# Why does the density of critical clusters go as the adatom density to the power $i$?

**Question.** Adatoms on a crystal surface meet, stick together and part again. I keep meeting the Walton relation

$$\frac{n_i}{N_0}=C_i\left(\frac{n_1}{N_0}\right)^{i}\exp\!\left(\frac{E_i}{k_BT}\right)$$

for the density of critical clusters. Where do the power $i$ and the factor $C_i$ come from, and what does the relation say about Ag pairs on Pt(111)?

---

**Answer.** The power comes from the number of ways to place $i$ separate adatoms, compared with the number of ways to place one cluster. Five problems lead from the counting to the Ag pairs.

**Conventions and premises**

- There are $N_0$ adsorption sites per unit area, all of equal energy. An area with periodic boundaries holds $M$ sites and $N_j$ clusters of $j$ atoms, so $n_j/N_0=N_j/M$.
- $E_j$ is the energy of $j$ separate adatoms minus the energy of the cluster. It is positive for a bound cluster, and $E_1=0$.
- $C_j$ is the number of distinct cluster configurations with binding energy $E_j$, per site. Hence $C_1=1$.
- The vibrational factor of a cluster equals the product of the factors of its $j$ separate adatoms, so it cancels.
- The critical size $i$ is the largest size in equilibrium with the adatoms. A cluster of $i+1$ atoms counts as stable.

## Problem 1: What does $C_i$ count?

The sites form a triangular lattice with at least five sites along each lattice direction. Find $C_2$ for nearest-neighbour pairs and $C_3$ for compact triangles.

**Solution.** Each site has six nearest neighbours. Counting neighbours from every site gives $6M$ and meets each pair twice, so there are $3M$ pairs:

$$C_2=3 .$$

Each pair is an edge of two compact triangles, and each triangle has three edges. The number of triangles is therefore two thirds of the number of pairs, which is $2M$:

$$C_3=2 .$$

These are the three directions of a pair and the two orientations of a triangle.

## Problem 2: Two adatoms, counted in full

Put two adatoms on the $M$ sites of Problem 1. Their energy is $-E_2$ on neighbouring sites and zero on any other two sites. Find the ratio of the probabilities $P_b$ (bound) and $P_s$ (separate) in equilibrium.

**Solution.** Two identical atoms have $M(M-1)/2$ arrangements. Of these, $3M$ are bound, which leaves

$$\frac{M(M-1)}{2}-3M=\frac{M(M-7)}{2}$$

separate ones. With Boltzmann weights,

$$\frac{P_b}{P_s}=\frac{3M\,e^{E_2/k_BT}}{M(M-7)/2}=\frac{6\,e^{E_2/k_BT}}{M-7}.$$

Now express this through mean numbers. The bound state has $N_2=1$, so $\langle N_2\rangle=P_b$. The separate state has $N_1=2$, so $\langle N_1(N_1-1)\rangle=2P_s$. Thus

$$\frac{\langle N_2\rangle}{M}=C_2\,e^{E_2/k_BT}\,\frac{\langle N_1(N_1-1)\rangle}{M(M-7)} .$$

For large $M$ the denominator tends to $M^2$. The square of the adatom density is already visible, with $C_2=3$ in front.

## Problem 3: Many clusters and the Walton relation

Let the layer be so dilute that each cluster can be placed without regard to the others. Derive the equilibrium density of clusters of every size $j$ with $1<j\le i$.

**Solution.** One cluster of size $j$ has $C_jM$ placements, each with the Boltzmann factor $e^{E_j/k_BT}$. Clusters of equal size are interchangeable, so a composition $N_1,\dots,N_i$ has the weight

$$W=\prod_{j=1}^{i}\frac{\left(C_jM\,e^{E_j/k_BT}\right)^{N_j}}{N_j!}.$$

The equilibrium composition of a large system is the one that maximises $W$ at a fixed number of atoms. No exchange between adatoms and clusters may then raise $W$.

*Assembly.* Turn $j$ adatoms into one cluster. The weight changes by the factor

$$\frac{W'}{W}=\frac{C_jM\,e^{E_j/k_BT}}{N_j+1}\;\frac{N_1!}{(N_1-j)!\,M^{j}}\le 1 .$$

*Break-up.* Turn one cluster into $j$ adatoms. The factor is

$$\frac{W''}{W}=\frac{N_j}{C_jM\,e^{E_j/k_BT}}\;\frac{N_1!\,M^{j}}{(N_1+j)!}\le 1 .$$

Solving both for $N_j$ and dividing by $M$ encloses the cluster density:

$$C_je^{E_j/k_BT}\frac{N_1!}{(N_1-j)!\,M^{j}}-\frac1M\;\le\;\frac{N_j}{M}\;\le\; C_je^{E_j/k_BT}\frac{(N_1+j)!}{N_1!\,M^{j}} .$$

Each ratio of factorials is a product of $j$ factors that differ from $N_1$ by at most $j$. For $M\to\infty$ at fixed $N_1/M$, both bounds tend to the same value. With $j=i$ this is

$$\boxed{\frac{n_i}{N_0}=C_i\left(\frac{n_1}{N_0}\right)^{i}\exp\!\left(\frac{E_i}{k_BT}\right)}$$

A consequence for nucleation follows if adatoms attach to critical clusters at the rate $\kappa n_1n_i$ per area. Stable clusters then form at the rate

$$\kappa n_1n_i=\kappa\,C_i\,N_0^{\,1-i}\,n_1^{\,i+1}\,e^{E_i/k_BT}.$$

## Problem 4: Adatoms and pairs at fixed coverage

Take $i=2$ and consider a moment before any stable cluster has formed. All atoms are then adatoms or pairs, and their number per site is $\theta$. Find the adatom density and the fraction $f$ of atoms bound in pairs.

**Solution.** Write $x=n_1/N_0$, $y=n_2/N_0$ and $K=C_2e^{E_2/k_BT}$. The Walton relation is $y=Kx^2$, and a pair holds two atoms:

$$\theta=x+2y=x+Lx^2,\qquad L=2C_2e^{E_2/k_BT}.$$

The positive root is

$$x=\frac{\sqrt{1+4L\theta}-1}{2L}=\frac{2\theta}{1+\sqrt{1+4L\theta}} .$$

The fraction in pairs is $f=2y/\theta=1-x/\theta$, so

$$f=\frac{\sqrt{1+4L\theta}-1}{\sqrt{1+4L\theta}+1}.$$

It rises with $K\theta$ and equals $1/2$ at $K\theta=1$. For $E_2>0$ and $C_2\theta<1$, half of the atoms are therefore paired at

$$T_{1/2}=\frac{E_2}{k_B\ln\!\left[1/(C_2\theta)\right]} .$$

## Problem 5: Ag pairs on Pt(111)

Model the surface as a triangular lattice with one adsorption site per Pt surface atom. Two Ag adatoms on neighbouring sites have an assumed binding energy $E_2$ of 0.15 eV, and trimers count as stable. The coverage in adatoms and pairs is $\theta=$ 10⁻⁴ atoms per site.

(a) Find the adatom and pair densities at 160 K, 200 K and 240 K.
(b) At what temperature is half of the silver paired, and how does this depend on $E_2$?
(c) Check the pair density at 200 K against a sum over all compositions.

**Solution.** (a) With $C_2=3$ from Problem 1, the formulas of Problem 4 give:

| $T$ (K) | $K$ | $n_1/N_0$ | $n_2/N_0$ | atoms in pairs (%) |
|---|---|---|---|---|
| 160 | 1.59 × 10⁵ | 1.62 × 10⁻⁵ | 4.19 × 10⁻⁵ | 83.8 |
| 200 | 1.81 × 10⁴ | 4.06 × 10⁻⁵ | 2.97 × 10⁻⁵ | 59.4 |
| 240 | 4240 | 6.46 × 10⁻⁵ | 1.77 × 10⁻⁵ | 35.4 |

Warming the layer breaks pairs: the adatom density rises and the pair density falls.

(b) The half-way temperature is

$$T_{1/2}=\frac{E_2}{k_B\ln[1/(3\theta)]},$$

which gives 215 K, between the last two rows of the table. At fixed $\theta$ it is proportional to $E_2$. Raising the binding energy by an assumed 0.02 eV would shift it upwards by 28.6 K.

The plot below shows the fraction $f$ of atoms in pairs against temperature at fixed $\theta=$ 10⁻⁴, for binding energies of 0.15 eV and 0.17 eV. Pairs break up gradually over a wide range of temperature, and each curve crosses one half at its own $T_{1/2}$. With the larger binding energy, more of the silver is paired at every temperature shown.

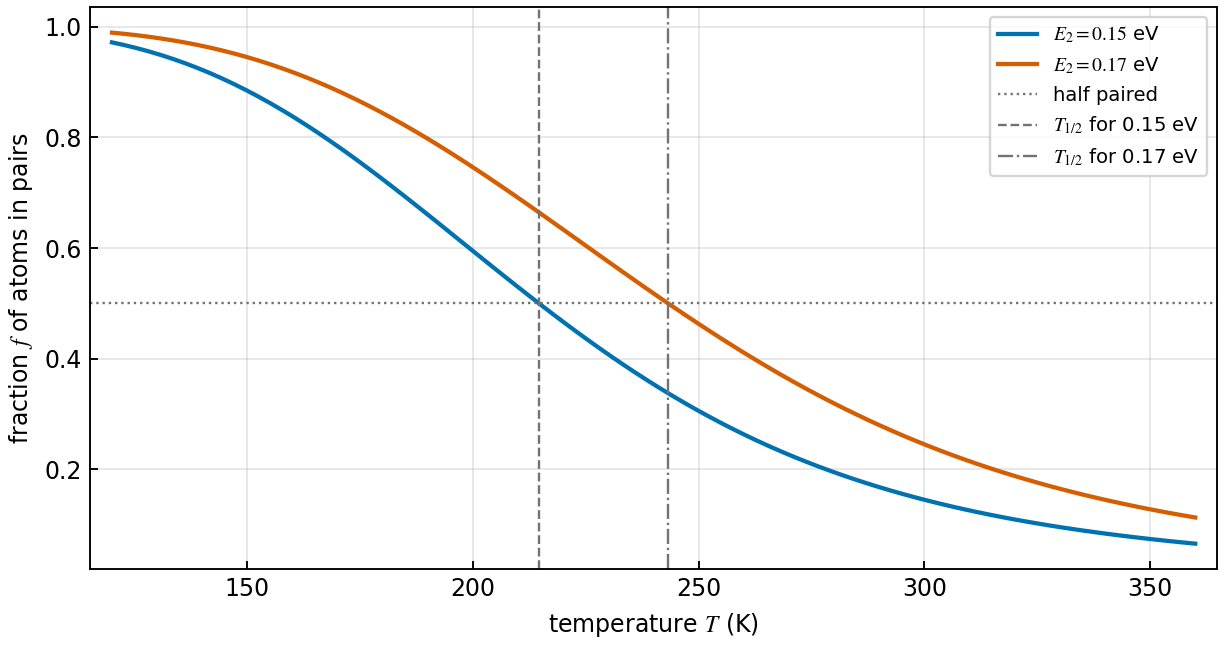

(c) Take 200 Ag atoms at the same coverage, so that $M$ is their number divided by $\theta$. Weight every possible number of pairs with $W$ from Problem 3 and average. The mean pair density is 2.970 × 10⁻⁵ per site, while the Walton relation with atom conservation gives 2.972 × 10⁻⁵. The two agree within half a percent.

These densities belong to the model with the assumed $E_2$. For Ag pairs in this model, the Walton relation reads

$$\frac{n_2}{N_0}=3\left(\frac{n_1}{N_0}\right)^2\exp\!\left(\frac{E_2}{k_BT}\right).$$